Dear colleague,

A superconducting grain with a small Ginzburg–Landau parameter $\kappa$ can remain in the Meissner state in a field above its thermodynamic critical field $H_c$. The limit of this metastable state is the superheating field $H_{sh}$. I derive it below as a worked problem, and then invert the formula so that you can obtain $\kappa$ from a reading.

## The problem

Let a spherical model grain stand for one of your single-crystal grains of zinc or gallium. At the working temperature it has an assumed penetration depth $\lambda$ = 200 nm and an assumed coherence length $\xi$ = 2500 nm. Its radius is $R$ = 0.25 mm, and it sits in a uniform applied field $H_a$ that is raised slowly from zero. Since $\lambda$ and $\xi$ are assumed, the numbers that follow belong to the model and to neither metal.

My premises are these.

1. The grain obeys the local, isotropic Ginzburg–Landau theory. I use SI units, and $e$ is the elementary charge.
2. The surface is smooth, borders on vacuum and adds no term of its own to the free energy. There are no vortices and no thermal fluctuations.
3. The limit $\xi/R\to0$ is taken first, so that each patch of surface is a plane in a uniform parallel field $H$. Here $\xi/R$ = 0.010. The order parameter and the field depend on the depth alone, and so do the variations with which stability is tested.
4. The parameter $\kappa=\lambda/\xi$ is small, and results are expanded in it.

I define $H_{sh}$ as the value of $H$ at which the Meissner state ceases to be a local minimum of the Gibbs energy under these premises.

**(a)** Find $\kappa$ and $\mu_0H_c$.

**(b)** Find $H_{sh}$ to leading order in $\kappa$. At the fractions 0.8, 0.9 and 0.99 of that field, find the surface order parameter, the effective penetration depth and the energy barrier per unit area that protects the Meissner state.

**(c)** Find the correction to $H_{sh}$ of relative order $\kappa$, and the state of the surface at $H_{sh}$ to the same order.

**(d)** Find the applied field at which the equator of the sphere reaches $H_{sh}$, and the magnetic moment of the grain at that field.

**(e)** A second sphere obeys the same premises, with unknown $\kappa$. Take as made-up readings that its critical field is $\mu_0H_c$ = 0.5 mT and that its Meissner state ends at $\mu_0H_a$ = 1.2 mT. Find its $\kappa$, and the error in $\kappa$ caused by an error of 1 percent in the ratio of the two fields.

## (a) The energy and its scales

Let $\psi$ be the order parameter divided by its bulk value in zero field, and let $\mathbf B=\nabla\times\mathbf A$. Measured from the superconducting state in zero field, the Gibbs energy density in the field $\mathbf H$ is

$$
g=\mu_0H_c^2\left[\xi^2\left|\left(\nabla+\frac{2ie}{\hbar}\mathbf A\right)\psi\right|^2+\frac12\left(1-|\psi|^2\right)^2\right]+\frac{(\mathbf B-\mu_0\mathbf H)^2}{2\mu_0}. \tag{1}
$$

This expression fixes my convention for $\xi$. Deep in the Meissner state, $|\psi|=1$ and $B=0$, so $g=\mu_0H^2/2$. In the normal state, $\psi=0$ and $B=\mu_0H$, so $g=\mu_0H_c^2/2$. A Meissner state that survives at $H>H_c$ is therefore metastable.

The penetration depth is defined by writing the term of (1) that is quadratic in $\mathbf A$ as $|\psi|^2A^2/(2\mu_0\lambda^2)$. Comparing the coefficients gives

$$
\mu_0H_c=\frac{\hbar}{2\sqrt2\,e\,\lambda\xi}. \tag{2}
$$

For the model grain,

$\kappa$ = (200 nm)/(2500 nm) = 0.0800,

$\mu_0H_c$ = (2.33 × 10⁻¹⁶ T m²)/(5.00 × 10⁻¹³ m²) = 0.465 mT,

which corresponds to $H_c$ = 370 A/m.

## (b) The leading order

### The equations for a plane surface

Let the superconductor fill the half-space $X>0$, with the field along $z$ and $\mathbf A$ along $y$. Without vortices I can choose the gauge in which $\psi=f$ is real and $\mathbf A$ vanishes deep inside. I introduce the dimensionless depth $x$, potential $q$ and surface field $h$ by

$$
X=\lambda x,\qquad A_y=\sqrt2\,\mu_0H_c\lambda\,q,\qquad H=\sqrt2\,H_c\,h .
$$

Then $B=\sqrt2\,\mu_0H_c\,q'$, where a prime means $d/dx$. Subtract the constant $\mu_0H^2/2$ from (1) and integrate over depth. With (2), the Gibbs energy per unit area is

$$
G=\mu_0H_c^2\lambda\left\{\int_0^\infty\left[\frac{f'^2}{\kappa^2}+\frac12(1-f^2)^2+f^2q^2+q'^2\right]dx+2h\,q(0)\right\}. \tag{3}
$$

The last term is the integral of the cross term $-2hq'$. Variation with respect to $f$ and $q$, with their surface values left free, gives

$$
f''=\kappa^2\left[q^2f-f(1-f^2)\right],\qquad q''=f^2q, \tag{4}
$$

together with $f'(0)=0$ and $q'(0)=h$. In the interior, $f\to1$ and $q\to0$.

The two equations have different scales: $q$ decays over a distance of order one in $x$, while $f$ recovers over a distance of order $1/\kappa$. I solve them separately in the thin field layer and in the region beyond it, and then join the solutions.

### Beyond the field layer

Here $q$ has decayed exponentially, and the first equation of (4) becomes $f''=-\kappa^2f(1-f^2)$. Multiply it by $f'$ and integrate, using $f\to1$. The solution that rises toward the interior is

$$
f'=\frac{\kappa}{\sqrt2}(1-f^2),\qquad f=\tanh\left(\frac{\kappa x}{\sqrt2}+\operatorname{artanh}F\right). \tag{5}
$$

The constant $F$, between 0 and 1, is the value of this outer profile extrapolated to the surface.

### Inside the field layer

The slope in (5) is of order $\kappa$, whereas the slope at the surface is zero. The field layer has to supply the difference. By (4) it supplies a slope of order $\kappa^2h^2$, so the fields of interest have $h^2$ of order $1/\kappa$. I therefore define

$$
\beta=\kappa h^2=\frac{\kappa H^2}{2H_c^2}
$$

and expand in $\kappa$ at fixed $\beta$ and fixed surface value $f_0=f(0)$.

With a slope of order $\kappa$, the order parameter changes across the layer by an amount of order $\kappa$. To leading order it is the constant $f_0$ there, and $f_0=F$. The second equation of (4) then gives

$$
q=-\frac{h}{f_0}\,e^{-f_0x}. \tag{6}
$$

Now integrate the first equation of (4) across the layer. The term in $f(1-f^2)$ contributes at order $\kappa^2$, and the term in $q^2$ gives the slope at order $\kappa$:

$$
f'\big|_{\text{edge}}=\kappa^2\int_0^\infty q^2f_0\,dx=\frac{\kappa\beta}{2f_0^2}. \tag{7}
$$

The layer thus acts as a boundary condition on the outer profile. Equating (7) to the slope $\kappa(1-F^2)/\sqrt2$ from (5), with $f_0=F$, I obtain

$$
\beta=\sqrt2\,F^2(1-F^2). \tag{8}
$$

The right side vanishes at $F=1$, which is the state in zero field, and reaches its maximum $\sqrt2/4$ at $F^2=1/2$. For larger $\beta$ there is no solution. Since $H/H_c=\sqrt{2\beta/\kappa}$, the largest field is

$$
H_{sh}^{(0)}=\frac{2^{-1/4}}{\sqrt\kappa}\,H_c, \tag{9}
$$

where $2^{-1/4}$ = 0.841. For the model grain,

$\mu_0H_{sh}^{(0)}$ = 2.97 × 0.465 mT = 1.38 mT.

### Why this is the limit of stability

To show you that (9) is where the local minimum disappears, I evaluate (3) for a prescribed $F$. The first two terms of the integrand can be rearranged as

$$
\left[\frac{f'}{\kappa}-\frac{1-f^2}{\sqrt2}\right]^2+\frac{\sqrt2}{\kappa}(1-f^2)f' .
$$

The profile (5) makes the square vanish, and the rest integrates to $(\sqrt2/\kappa)(2/3-F+F^3/3)$. The terms containing $q$ are minimized by (6). Their integral is $h^2/F$ and their surface term is $-2h^2/F$, for a sum of $-h^2/F$. With $\lambda/\kappa=\xi$, the energy at leading order is

$$
G=\mu_0H_c^2\,\xi\,\Gamma(F),\qquad \Gamma(F)=\sqrt2\left(\frac23-F+\frac{F^3}{3}\right)-\frac{\beta}{F}. \tag{10}
$$

The first term is the cost of depressing the order parameter. The second is the gain from letting the field penetrate further. The derivative is

$$
\frac{d\Gamma}{dF}=\frac{\beta-\sqrt2\,F^2(1-F^2)}{F^2},
$$

and its zeros reproduce (8). At such a zero,

$$
\frac{d^2\Gamma}{dF^2}=\frac{2\sqrt2\,(2F^2-1)}{F}.
$$

The solution with $F^2>1/2$ is therefore a minimum, and the one with $F^2<1/2$ is a maximum of $\Gamma$. They merge at the field (9). Above that field $d\Gamma/dF$ is positive for every $F$ between 0 and 1, so the energy falls steadily as the surface order parameter decreases.

The field $H$ runs from zero to $H_{sh}^{(0)}$ in the plot of the two solutions of (8), which do not depend on $\kappa$ when the field is measured in units of $H_{sh}^{(0)}$. The minimum of $\Gamma$, which is the Meissner state, falls from $F=1$, while the maximum, which is the top of the barrier that protects it, rises from $F=0$. You can see them meet with a vertical tangent at $F=1/\sqrt2$ = 0.707, so the Meissner state ends while the order parameter at the surface is still far from zero.

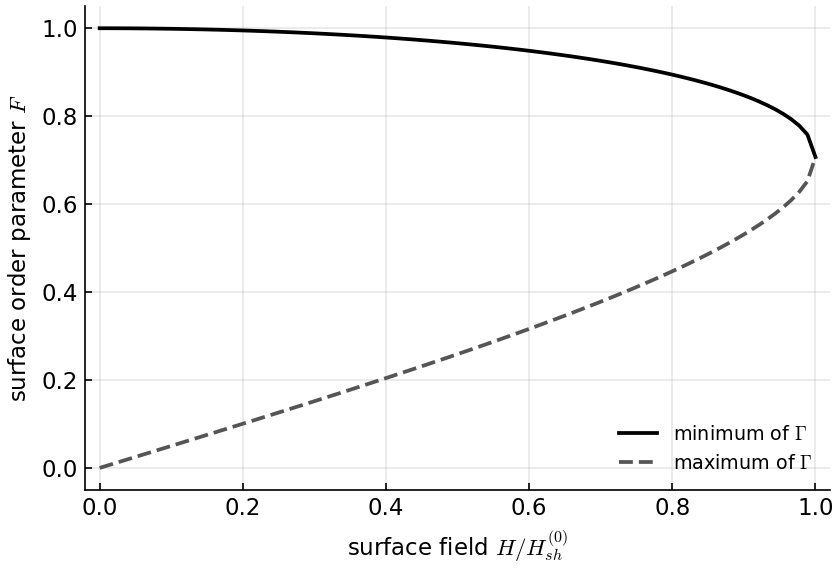

Write $t=H/H_{sh}^{(0)}$, so that $\beta=\sqrt2\,t^2/4$. The minimum $F_+$ and the maximum $F_-$ are given by

$$
F_\pm^2=\frac{1\pm\sqrt{1-t^2}}{2}. \tag{11}
$$

They satisfy $F_+^2+F_-^2=1$ and $F_+F_-=t/2$, and hence $F_+-F_-=\sqrt{1-t}$. Eliminating $\beta$ from (10) by means of (8) gives $\Gamma=\sqrt2\,(2/3-2F+4F^3/3)$ at either point. The difference is

$$
\Gamma(F_-)-\Gamma(F_+)=\sqrt2\,(F_+-F_-)\left[2-\frac43\left(1+\frac t2\right)\right],
$$

so the barrier per unit area between the two planar profiles is

$$
\Delta G=\frac{2\sqrt2}{3}\,\mu_0H_c^2\,\xi\,(1-t)^{3/2}. \tag{12}
$$

Its scale for the model grain is $\mu_0H_c^2\xi$ = 0.172 J/m³ × 2.50 × 10⁻⁶ m = 4.31 × 10⁻⁷ J/m².

I define the effective penetration depth through the flux that has entered:

$$
\Lambda=\frac{1}{\mu_0H}\int_0^\infty B\,dX=-\frac{\lambda\,q(0)}{h}. \tag{13}
$$

By (6), $\Lambda=\lambda/F_+$ at leading order. It grows from $\lambda$ in zero field to $\sqrt2\,\lambda$ at the limit. The leading-order values for the model grain are as follows.

| $t$ | $\mu_0H$ (mT) | $F_+$ | $F_-$ | $\Lambda$ (nm) | $\Delta G$ (J/m²) |
|---|---|---|---|---|---|
| 0.8 | 1.11 | 0.894 | 0.447 | 224 | 3.63 × 10⁻⁸ |
| 0.9 | 1.25 | 0.847 | 0.531 | 236 | 1.28 × 10⁻⁸ |
| 0.99 | 1.37 | 0.755 | 0.655 | 265 | 4.06 × 10⁻¹⁰ |
| 1 | 1.38 | 0.707 | 0.707 | 283 | 0 |

## (c) The first correction

At the next order the variation of $f$ inside the layer enters, and $f_0$ has to be distinguished from $F$. Put

$$
u=f_0x,\qquad f=f_0\,\varphi(u),\qquad q=-\frac{h}{f_0}\,v(u),\qquad \epsilon=\frac{\kappa\beta}{2f_0^4}.
$$

The parameter $\epsilon$ is of order $\kappa$. With a dot for $d/du$, equations (4) become

$$
\ddot\varphi=2\epsilon\,v^2\varphi-\frac{\kappa^2}{f_0^2}\,\varphi\,(1-f_0^2\varphi^2),\qquad \ddot v=\varphi^2v, \tag{14}
$$

with $\varphi(0)=1$, $\dot\varphi(0)=0$ and $\dot v(0)=-1$.

Insert $\varphi=1+\epsilon\varphi_1$ and $v=e^{-u}+\epsilon v_1$, and keep the first order. The first equation gives $\ddot\varphi_1=2e^{-2u}$. Both $\varphi_1$ and its slope vanish at the surface, so

$$
\varphi_1=u-\frac12\left(1-e^{-2u}\right). \tag{15}
$$

The second equation gives

$$
\ddot v_1-v_1=2\varphi_1e^{-u}=(2u-1)e^{-u}+e^{-3u}.
$$

A particular solution is $-\tfrac12u^2e^{-u}+\tfrac18e^{-3u}$. I add the multiple of $e^{-u}$ that makes $\dot v_1(0)=0$, and find

$$
v_1=-\left(\frac{u^2}{2}+\frac38\right)e^{-u}+\frac18e^{-3u},\qquad v_1(0)=-\frac14 . \tag{16}
$$

### Joining the two regions

The inner and outer solutions have to agree in value and in slope where $1\ll x\ll1/\kappa$.

For the value, (15) gives $f=f_0(1-\epsilon/2+\epsilon u)$ at large $u$. Extrapolating this straight line to the surface yields

$$
F=f_0\left(1-\frac\epsilon2\right). \tag{17}
$$

For the slope I need terms through order $\kappa^2$. Integrating the first equation of (4) from the surface to a point beyond the layer gives

$$
f'(x)=\frac{\kappa\beta}{f_0^2}\int_0^\infty v^2\varphi\,du-\kappa^2f_0(1-f_0^2)\,x .
$$

With (15) and (16), the integral to first order is

$$
\int_0^\infty\left[e^{-2u}+\epsilon\left(2v_1e^{-u}+\varphi_1e^{-2u}\right)\right]du=\frac12+\epsilon\left(-\frac9{16}+\frac18\right)=\frac12\left(1-\frac78\epsilon\right).
$$

The outer profile (5), expanded about the surface, has the slope

$$
f'(x)=\frac{\kappa}{\sqrt2}(1-F^2)-\kappa^2F(1-F^2)\,x .
$$

The terms proportional to $x$ agree at order $\kappa^2$, because $F-f_0$ is of order $\kappa$. Equate the constant terms, and use $1/f_0^2=(1-\epsilon)/F^2$ from (17):

$$
\frac{1-F^2}{\sqrt2}=\frac{\beta}{2f_0^2}\left(1-\frac78\epsilon\right)=\frac{\beta}{2F^2}\left(1-\frac{15}{8}\epsilon\right).
$$

In the correction term I may use the leading result (8), which turns the definition of $\epsilon$ into $\epsilon=\kappa(1-F^2)/(\sqrt2\,F^2)$. The relation between field and order parameter becomes

$$
\beta=\sqrt2\,F^2(1-F^2)+\frac{15}{8}\,\kappa\,(1-F^2)^2+O(\kappa^2). \tag{18}
$$

### The maximum

The two branches merge at the maximum of (18). Setting its derivative with respect to $F^2$ to zero gives, to first order,

$$
F^2=\frac12-\frac{15\sqrt2}{32}\,\kappa .
$$

The leading term of (18) is stationary at $F^2=1/2$, so this shift changes $\beta$ at order $\kappa^2$. To first order the maximum is therefore the value at $F^2=1/2$:

$$
\beta_{sh}=\frac{\sqrt2}{4}+\frac{15}{32}\,\kappa=\frac{\sqrt2}{4}\left(1+\frac{15\sqrt2}{16}\,\kappa\right).
$$

Taking the square root in $H/H_c=\sqrt{2\beta/\kappa}$ halves the relative correction, and I arrive at

$$
\boxed{\;H_{sh}=\frac{2^{-1/4}}{\sqrt\kappa}\,H_c\left[1+\frac{15\sqrt2}{32}\,\kappa+O(\kappa^2)\right]\;} \tag{19}
$$

The coefficient of $\kappa$ is 0.663. For the model grain the correction raises the field by 5.3 percent:

$\mu_0H_{sh}$ = 1.384 mT × 1.053 = 1.46 mT,

which is 3.13 times $\mu_0H_c$.

At this field $\epsilon=\kappa/\sqrt2$ to leading order, or 0.0566 for the model grain. Equation (17) gives the surface value of the order parameter. Equations (13) and (16) give $\Lambda=(\lambda/f_0)(1-\epsilon/4)$. To first order,

$$
f_0=\frac1{\sqrt2}-\frac{7}{32}\,\kappa,\qquad \Lambda=\sqrt2\,\lambda\left(1+\frac{3\sqrt2}{32}\,\kappa\right). \tag{20}
$$

The numbers are $f_0$ = 0.690 and $\Lambda$ = 286 nm. The Meissner state thus loses its stability while the surface still has the fraction $f_0^2$ = 0.48 of the bulk value of $|\psi|^2$.

### A check without matching

You can verify by differentiation that equations (4) conserve the quantity

$$
\frac{f'^2}{\kappa^2}+q'^2-f^2q^2-\frac12(1-f^2)^2 ,
$$

which is zero in the interior. At the surface this means

$$
h^2-f_0^2\,q(0)^2=\frac12(1-f_0^2)^2 .
$$

By (16), $f_0\,q(0)=-h(1-\epsilon/4)$, so the left side is $h^2\epsilon/2=\beta^2/(4f_0^4)$ at leading order. It follows that $\beta=\sqrt2\,f_0^2(1-f_0^2)$. This is (8) again, obtained without joining the inner solution to the outer one.

## (d) The sphere

Under premise 3 the grain, seen from outside, excludes the field from its whole volume. Use spherical coordinates with $\theta$ measured from the applied field, and write the field outside as $-\nabla\Phi$. The solution of Laplace's equation that tends to the uniform field far away and has no normal field at $r=R$ is

$$
\Phi=-H_a\left(r+\frac{R^3}{2r^2}\right)\cos\theta .
$$

The field at the surface is tangential, with magnitude $\tfrac32H_a\sin\theta$. It is largest on the equator, which reaches the superheating field when

$$
H_a=\frac23\,H_{sh}. \tag{21}
$$

For the model grain,

$\mu_0H_a$ = (2/3) × 1.46 mT = 0.971 mT,

or $H_a$ = 773 A/m. This is more than twice $H_c$.

The second term of $\Phi$ has the dipole form $m\cos\theta/(4\pi r^2)$, with the moment $m=-2\pi R^3H_a$. Just below the limit you would read

$m$ = −2π × 1.56 × 10⁻¹¹ m³ × 773 A/m = −7.59 × 10⁻⁸ A m².

The field has by then raised the Gibbs energy of the grain by $-\mu_0\int m\,dH_a=\tfrac34\mu_0H_a^2V$, where $V$ is its volume. The normal grain lies $\tfrac12\mu_0H_c^2V$ above the same reference state. The ratio of the two energies is $\tfrac32(H_a/H_c)^2$ = 6.53. It exceeds one, so the grain as a whole is metastable with respect to the normal state before its equator reaches $H_{sh}$.

## (e) From a reading to $\kappa$

For the second grain, (21) converts the applied field into the field at the equator:

$H_{sh}/H_c$ = (3/2) × (1.2 mT)/(0.5 mT) = 3.60.

Define $\rho=2^{1/4}H_{sh}/H_c$, which here is 4.28, and $a=15\sqrt2/32$. The leading formula (9) gives $\kappa=1/\rho^2$ = 0.0546.

Equation (19), cut after its first correction, reads $\rho=\kappa^{-1/2}+a\,\kappa^{1/2}$. This is a quadratic equation for $\sqrt\kappa$:

$$
a\kappa-\rho\sqrt\kappa+1=0 .
$$

Premise 4 selects the root that tends to zero for large $\rho$, namely

$$
\kappa=\frac{4}{\left(\rho+\sqrt{\rho^2-4a}\right)^2}. \tag{22}
$$

With the readings above, $\kappa$ = 0.0589, which is 8.0 percent above the leading estimate.

For the error, take the logarithmic derivative of $\rho=\kappa^{-1/2}(1+a\kappa)$. To first order in a small error $\delta\rho$,

$$
\frac{\delta\kappa}{\kappa}=-2\,\frac{1+a\kappa}{1-a\kappa}\,\frac{\delta\rho}{\rho}. \tag{23}
$$

Since $\rho$ is proportional to the ratio of your two fields, an error of 1 percent in that ratio produces an error of 2.2 percent in $\kappa$, of the opposite sign. This is smaller than the shift of 8.0 percent between (9) and (22), so at that precision you need the correction in (19), and your result for the second grain is $\kappa$ = 0.0589 ± 0.0013.